\section*{Mean and typical resistance of a disordered single-channel wire}

\subsection*{Problem}

A wire of length $L$ carries one conducting channel per spin direction and contains static disorder. Its transmission probability at the Fermi energy is $T$. The backscattering length is $l$. Show that, for weak disorder with random phases, the ensemble averages are
\begin{equation}
\left\langle \frac{1-T}{T}\right\rangle=\frac{e^{2L/l}-1}{2},
\qquad
\left\langle \ln\frac1T\right\rangle=\frac{L}{l}.
\label{claim}
\end{equation}
Derive the mean and the typical resistance, find the relative spread of the resistance, and evaluate the results for a model copper atomic chain with $L=l$.

\subsection*{Premises and conventions}

\begin{enumerate}
\item Transport is elastic, phase coherent and independent of spin. The temperature is zero and the voltage is small, so the Landauer formula gives the conductance between two reservoirs as $G=(2e^2/h)\,T$, where $e>0$ is the elementary charge.
\item The wire is a chain of $N$ slices, each of length $d=L/N$. Every slice has a unitary scattering matrix and the same reflection probability
\begin{equation}
q=\frac{d}{l}=\frac{L}{Nl}<1 .
\label{q}
\end{equation}
This equation defines the backscattering length $l$, which is an assumed parameter of the model.
\item Phases are random. Let $\theta_n$ be the phase of one round trip between the first $n$ slices and slice $n+1$. It is uniformly distributed over $[0,2\pi)$ and independent of the transmission probability of the first $n$ slices.
\item Weak disorder means the limit $N\to\infty$ at fixed $L$ and $l$, so that $q\to0$. The averages in (\ref{claim}) are the limits of the averages at finite $N$.
\end{enumerate}

Angle brackets denote the average over the ensemble of wires with the same $L$ and $l$. Amplitudes are normalised to unit flux, so their squared moduli are probabilities.

\subsection*{(a) Resistance in terms of the transmission probability}

The inverse of the Landauer conductance is the resistance between the reservoirs. With
\begin{equation}
R_q=\frac{h}{2e^2},\qquad \rho=\frac{1-T}{T},
\label{defs}
\end{equation}
and the identity $1/T=1+\rho$, it becomes
\begin{equation}
R=\frac{R_q}{T}=R_q+R_q\,\rho .
\label{R}
\end{equation}
A wire without reflection has $T=1$, hence $\rho=0$ and $R=R_q$. The term $R_q\rho$ is therefore the excess resistance caused by the disorder, and $\rho$ is this excess in units of $R_q$.

\subsection*{(b) Two sections in series}

Let section $A$ stand to the left of section $B$. For waves incident from the left, a section has reflection amplitude $r$ and transmission amplitude $t$. For waves incident from the right, the amplitudes are $r'$ and $t'$. The scattering matrix is
\begin{equation}
S=\begin{pmatrix} r & t'\\ t & r'\end{pmatrix}.
\end{equation}
Unitarity makes each row and each column a unit vector. The first column gives $|r|^2=1-|t|^2$. The first row gives $|t'|^2=1-|r|^2=|t|^2$. The second column then gives $|r'|^2=1-|t'|^2=1-|t|^2$. Both directions thus share one transmission probability $T=|t|^2$ and one reflection probability $B=1-T$.

A wave of unit amplitude arrives from the left, and nothing arrives from the right. Let $u$ and $v$ be the amplitudes of the right-moving and left-moving waves at the joint. The right-moving wave consists of the part transmitted by $A$ and the part of $v$ reflected by $A$. The left-moving wave is the part of $u$ reflected by $B$:
\begin{equation}
u=t_A+r_A'\,v,\qquad v=r_B\,u .
\end{equation}
Elimination of $v$ gives $u=t_A/(1-r_A'r_B)$. The outgoing amplitude on the right is $t_Bu$, so
\begin{equation}
t_{AB}=\frac{t_At_B}{1-r_A'r_B}.
\label{tab}
\end{equation}
If $T_A$ and $T_B$ are positive, then $|r_A'r_B|<1$. The denominator does not vanish, and $T_{AB}$ is positive too. Since every slice has $T=1-q>0$, each chain of slices has a positive transmission probability by induction.

Write $r_A'r_B=\sqrt{B_AB_B}\,e^{i\theta}$, where $\theta$ is the round-trip phase. The inverse squared modulus of (\ref{tab}) is
\begin{equation}
\frac1{T_{AB}}=\frac{1+B_AB_B-2\sqrt{B_AB_B}\cos\theta}{T_AT_B}.
\label{Tinv}
\end{equation}

\subsection*{(c) A variable that multiplies on average}

For each section, $1/T=1+\rho$ and $B/T=\rho$, hence $\sqrt B/T=\sqrt{\rho(1+\rho)}$. Substitution in (\ref{Tinv}) gives
\begin{equation}
1+\rho_{AB}=(1+\rho_A)(1+\rho_B)+\rho_A\rho_B
-2\sqrt{\rho_A(1+\rho_A)\rho_B(1+\rho_B)}\,\cos\theta .
\label{rhoab}
\end{equation}
Without the cosine term, this reads $\rho_{AB}=\rho_A+\rho_B+2\rho_A\rho_B$. The product term shows that excess resistances do not add. Doubling that relation and adding 1 turns its right side into the product $(1+2\rho_A)(1+2\rho_B)$. This suggests the variable
\begin{equation}
x=1+2\rho,\qquad x^2-1=4\rho(1+\rho).
\end{equation}
Twice equation (\ref{rhoab}) minus 1 then becomes
\begin{equation}
x_{AB}=x_Ax_B-\sqrt{(x_A^2-1)(x_B^2-1)}\,\cos\theta .
\label{xab}
\end{equation}

\subsection*{(d) Mean of $(1-T)/T$}

Let $x_n$ belong to the first $n$ slices and $x_s$ to a single slice. A slice has $\rho_s=q/(1-q)$, so
\begin{equation}
x_s=1+\frac{2q}{1-q}=\frac{1+q}{1-q}.
\end{equation}
Take the first $n$ slices as section $A$ and slice $n+1$ as section $B$. The square root in (\ref{xab}) is at most $x_nx_s$, so $x_{n+1}\le 2x_nx_s$. Hence $x_n$ is bounded for each finite $n$, and its averages exist.

Average first over $\theta_n$ at fixed $x_n$. By premise 3 the phase is uniform whatever the value of $x_n$, and the average of $\cos\theta_n$ is zero. The subsequent average over $x_n$ gives
\begin{equation}
\langle x_{n+1}\rangle=x_s\langle x_n\rangle .
\end{equation}
A chain of no slices has $T=1$ and $x_0=1$. Repeated use of the recursion gives
\begin{equation}
\langle x_N\rangle=\left(\frac{1+q}{1-q}\right)^{N}.
\label{xN}
\end{equation}
For the limit, take the logarithm and use $N=L/(lq)$ from (\ref{q}):
\begin{equation}
\ln\langle x_N\rangle=\frac{L}{l}\,\frac{\ln(1+q)-\ln(1-q)}{q}
=\frac{L}{l}\left(2+\frac{2q^2}{3}+\dots\right)\longrightarrow\frac{2L}{l}.
\end{equation}
Thus $\langle 1+2\rho\rangle=e^{2L/l}$, and
\begin{equation}
\langle\rho\rangle=\left\langle\frac{1-T}{T}\right\rangle=\frac{e^{2L/l}-1}{2}.
\label{mean}
\end{equation}
This is the first claim.

\subsection*{(e) Mean of $\ln(1/T)$}

The logarithm of (\ref{Tinv}) is
\begin{equation}
\ln\frac1{T_{AB}}=\ln\frac1{T_A}+\ln\frac1{T_B}
+\ln\left|1-z e^{i\theta}\right|^2,\qquad z=\sqrt{B_AB_B}<1 .
\label{logab}
\end{equation}
The last term equals $2\,\mathrm{Re}\ln(1-ze^{i\theta})$. The power series of the logarithm gives
\begin{equation}
\ln\left|1-z e^{i\theta}\right|^2=-2\sum_{k=1}^{\infty}\frac{z^k}{k}\cos k\theta .
\end{equation}
For fixed $z<1$ the terms are bounded by those of the convergent series $\sum_k 2z^k/k$. The series therefore converges uniformly in $\theta$ and may be integrated term by term. Each cosine has zero average over a full period, so
\begin{equation}
\frac1{2\pi}\int_0^{2\pi}\ln\left|1-z e^{i\theta}\right|^2d\theta=0 .
\label{zero}
\end{equation}

Apply (\ref{logab}) to the first $n$ slices and slice $n+1$. Average over $\theta_n$ at fixed $T_n$, and then over $T_n$. The interference term drops out by (\ref{zero}), and the logarithms add:
\begin{equation}
\left\langle\ln\frac1{T_{n+1}}\right\rangle=\left\langle\ln\frac1{T_n}\right\rangle+\ln\frac1{1-q}.
\end{equation}
With $\ln(1/T_0)=0$, the sum over $N$ slices is
\begin{equation}
\left\langle\ln\frac1{T_N}\right\rangle=N\ln\frac1{1-q}
=\frac Ll\,\frac{-\ln(1-q)}{q}
=\frac Ll\left(1+\frac q2+\dots\right)\longrightarrow\frac Ll .
\label{log}
\end{equation}
This is the second claim.

\subsection*{(f) Mean resistance and typical resistance}

Define the typical transmission probability as the geometric mean of $T$, and the typical value of $\rho$ as the one that belongs to it:
\begin{equation}
T_{\rm typ}=e^{\langle\ln T\rangle}=e^{-L/l},\qquad
\rho_{\rm typ}=\frac{1-T_{\rm typ}}{T_{\rm typ}}=e^{L/l}-1 .
\label{typ}
\end{equation}
Equations (\ref{R}), (\ref{mean}) and (\ref{typ}) give the two resistances between the reservoirs:
\begin{equation}
\langle R\rangle=R_q\,\frac{e^{2L/l}+1}{2},\qquad
R_{\rm typ}=\frac{R_q}{T_{\rm typ}}=R_q\,e^{L/l}.
\label{RR}
\end{equation}
Their ratio is
\begin{equation}
\frac{\langle R\rangle}{R_{\rm typ}}=\frac{e^{L/l}+e^{-L/l}}2=\cosh\frac Ll .
\end{equation}
For the excess resistances, the factorisation $e^{2L/l}-1=(e^{L/l}-1)(e^{L/l}+1)$ gives
\begin{equation}
\frac{\langle\rho\rangle}{\rho_{\rm typ}}=\frac{e^{L/l}+1}{2}.
\label{ratio}
\end{equation}
Both ratios exceed 1 for every $L>0$, so the mean lies above the typical value.

Two limits follow from the same formulas. For $L/l\to0$, both $\langle\rho\rangle$ and $\rho_{\rm typ}$ approach $L/l$, and the excess resistance per length is $R_q/l$. For $L/l\to\infty$, $\ln\langle\rho\rangle$ grows with slope $2/l$ in $L$, whereas $\ln\rho_{\rm typ}$ grows with slope $1/l$. The mean thus rises at twice the exponential rate of the typical value.

How do the mean and the typical excess resistance part as the wire grows longer? The figure shows $\langle\rho\rangle$ and $\rho_{\rm typ}$ against $L/l$ on a logarithmic vertical scale, together with their common short-wire limit $L/l$. Both curves start close to this limit, then separate and become nearly straight, the mean with twice the slope of the typical value.

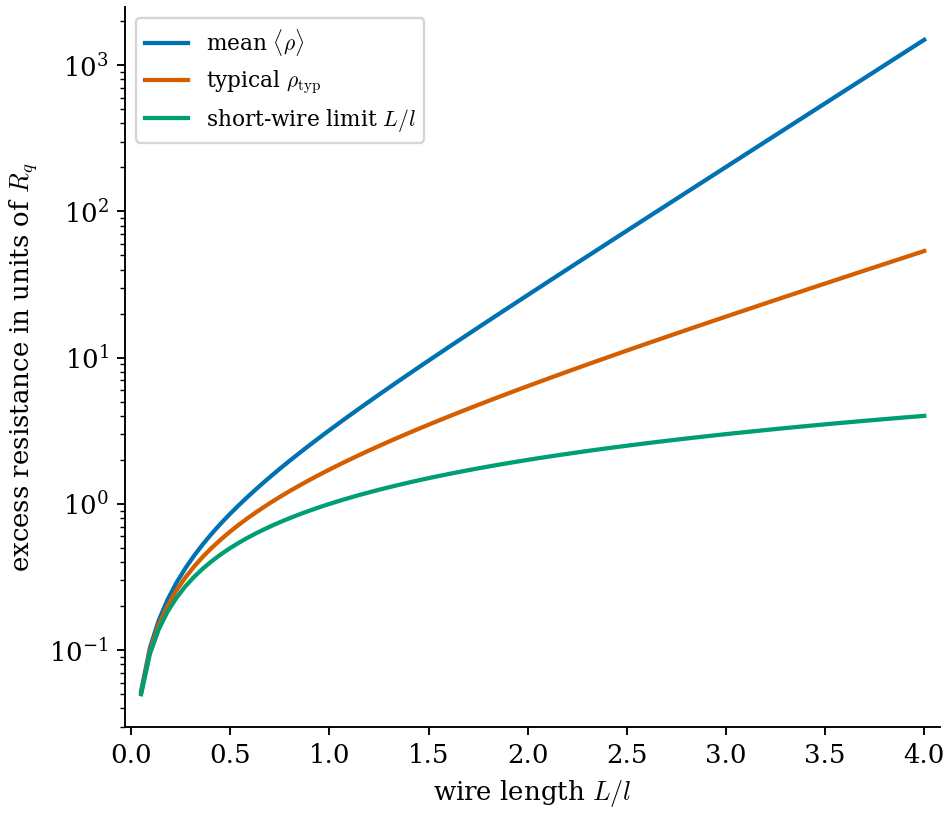

\subsection*{(g) Relative spread of the excess resistance}

Square (\ref{xab}) and average over $\theta$. The term linear in $\cos\theta$ vanishes, and $\cos^2\theta$ averages to $1/2$. At fixed $x_A$ and $x_B$ this gives
\begin{equation}
\overline{x_{AB}^2}=x_A^2x_B^2+\frac{(x_A^2-1)(x_B^2-1)}{2},
\end{equation}
where the bar denotes the phase average. Multiplication by 3 and subtraction of 1 leave an expression that factorises:
\begin{equation}
\frac{3\,\overline{x_{AB}^2}-1}{2}=\frac{3x_A^2-1}{2}\;\frac{3x_B^2-1}{2}.
\label{p2}
\end{equation}
The combination $y=(3x^2-1)/2$ therefore multiplies on average, as $x$ does. A single slice has
\begin{equation}
y_s=\frac{3(1+q)^2-(1-q)^2}{2(1-q)^2}=\frac{1+4q+q^2}{(1-q)^2},
\end{equation}
and $\ln y_s=6q+\dots$ to first order in $q$. Since $y_0=1$, the average after $N$ slices is $y_s^N$, which tends to $e^{6L/l}$. Hence
\begin{equation}
\langle x^2\rangle=\frac{1+2e^{6L/l}}{3}.
\end{equation}
From $\rho=(x-1)/2$, the variance of $\rho$ is one quarter of the variance of $x$. With $w=e^{2L/l}$,
\begin{equation}
\langle\rho^2\rangle-\langle\rho\rangle^2
=\frac14\left(\frac{1+2w^3}{3}-w^2\right)
=\frac{(w-1)^2(2w+1)}{12}.
\end{equation}
Division by $\langle\rho\rangle^2=(w-1)^2/4$ and a square root give the relative standard deviation
\begin{equation}
\frac{\Delta\rho}{\langle\rho\rangle}=\sqrt{\frac{2e^{2L/l}+1}{3}} .
\label{spread}
\end{equation}
It exceeds 1 for every $L>0$ and grows with length. The standard deviation of the excess resistance is thus larger than its mean.

\subsection*{(h) Numerical illustration}

Consider a model copper atomic chain with one spin-degenerate channel, length $L=4$ nm and an assumed backscattering length $l=4$ nm. The premises above are taken to hold, so the numbers belong to this model. Here $L/l=1$, and (\ref{mean}), (\ref{log}) and (\ref{typ}) give
\begin{equation}
\langle\rho\rangle=3.19,\qquad
\left\langle\ln\frac1T\right\rangle=1,\qquad
T_{\rm typ}=0.368,\qquad
\rho_{\rm typ}=1.72.
\end{equation}
The resistance of the channel without reflection is $R_q=12.9$ k$\Omega$. Equations (\ref{R}) and (\ref{RR}) then give the following resistances.

\begin{center}
\begin{tabular}{lcc}
 & Mean (k$\Omega$) & Typical (k$\Omega$)\\
\hline
Excess, $R_q\rho$ & 41.2 & 22.2\\
Between reservoirs, $R$ & 54.1 & 35.1\\
\end{tabular}
\end{center}

By (\ref{ratio}), the mean excess resistance is 1.86 times the typical one. By (\ref{spread}), its standard deviation over the ensemble is 2.29 times its mean.